# Finding an interface trap density from two capacitance curves

**Problem.** A metal–insulator–semiconductor capacitor has a p-type body with band and dielectric values close to those of gallium arsenide. Its insulator capacitance is $C_{ox}=0.885\ \mu\text{F/cm}^2$. The curves are computed with classical carrier statistics and traps spread evenly over the band gap. At low frequency, traps and minority carriers follow the signal; at high frequency, neither does. Find the trap density $D_{it}$ of sample X, then check it by a second route that does not use $C_{ox}$.

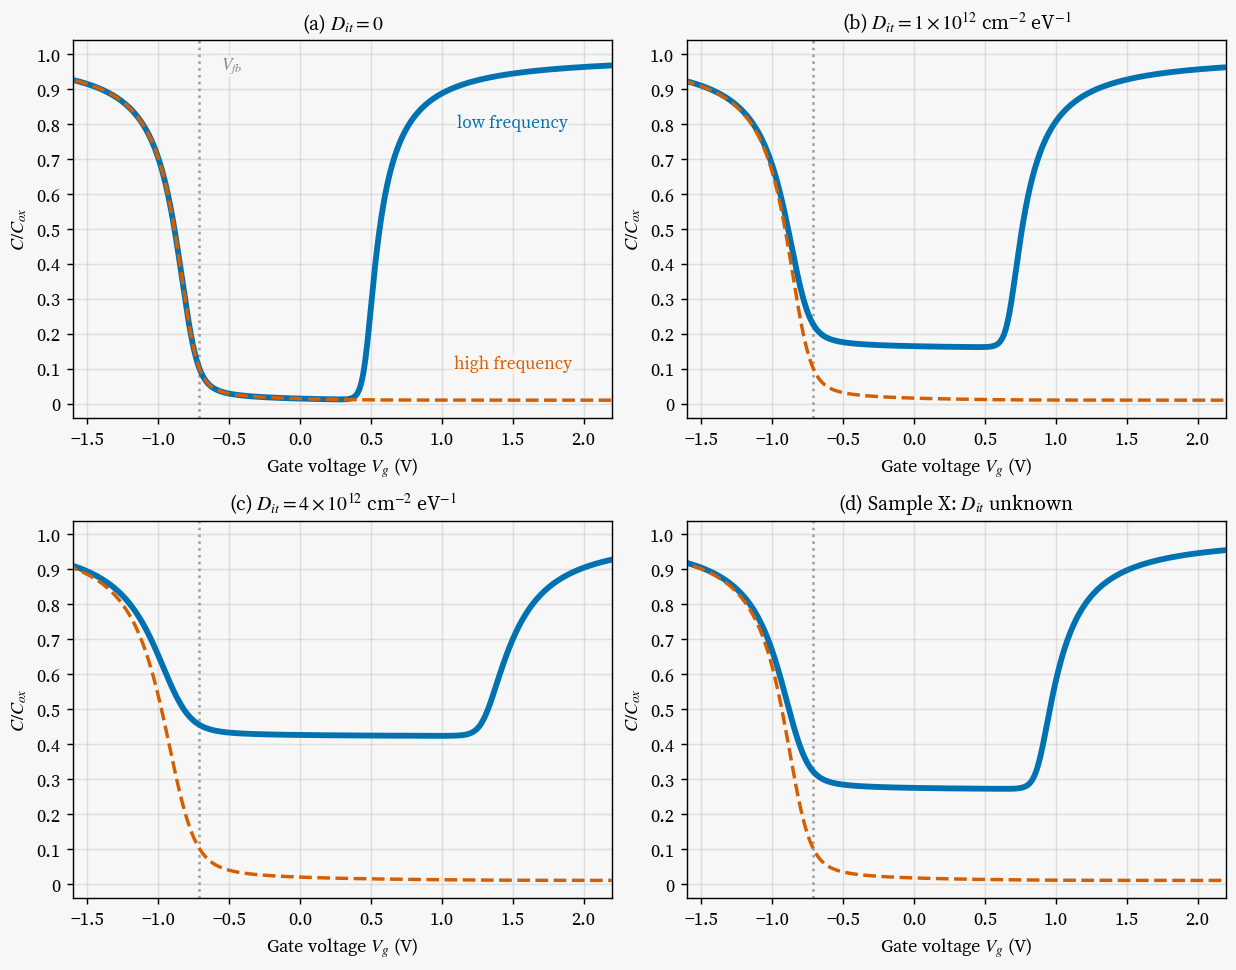

**Step 1: Choose the gate voltage.** In panel (d), take $V_g=0.5$ V. The blue curve is on its flat floor here, before the minority carriers lift it, so the gap between blue and orange is due to the traps alone. Read $h_L\approx0.27$ on the blue curve and $h_H\approx0.01$ on the orange one.

**Step 2: Remove the insulator.** The insulator is in series with everything beneath it. For a reading $h=C/C_{ox}$, the capacitance beneath is therefore $C_{ox}\,h/(1-h)$. At low frequency this is the depletion layer and the traps in parallel; at high frequency it is the depletion layer alone. Subtracting leaves the traps:

$$qD_{it}=C_{ox}\left(\frac{h_L}{1-h_L}-\frac{h_H}{1-h_H}\right)=0.885\,(0.370-0.010)=0.319\ \mu\text{F/cm}^2$$

Dividing by $q=1.602\times10^{-19}$ C gives

$$D_{it}\approx2.0\times10^{12}\ \text{cm}^{-2}\,\text{eV}^{-1}.$$

An error of 0.01 in $h_L$ changes this by about $0.1\times10^{12}$.

**Step 3: Check with the voltage axis.** Strong inversion begins at a fixed band bending, about 1.08 V in this body. On the way there the traps fill, and the gate must supply a matching charge. The extra voltage is proportional to $D_{it}$, so the foot of the right-hand blue rise moves in proportion too.

Mark the foot in (a) and in (c), and take the midpoint of the two voltages. Now find the foot in (d): it sits at that midpoint, to reading accuracy. Sample X therefore has half the trap density of (c), in agreement with Step 2.

**Why not interpolate the floor heights?** Because of the series insulator, the floor does not rise in proportion to $D_{it}$. Compare (b) with (c): the density quadruples, but the floor does not even triple. A straight line between the floors of (a) and (c) would put sample X at about $2.5\times10^{12}$, a quarter too high.

**What the two routes measure.** The floor senses traps at the energy where the signal fills and empties them. The foot counts all the charge trapped on the way to inversion. They agree here because the density is the same at every energy; with a peaked distribution, they could differ.

The calculation behind this took 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
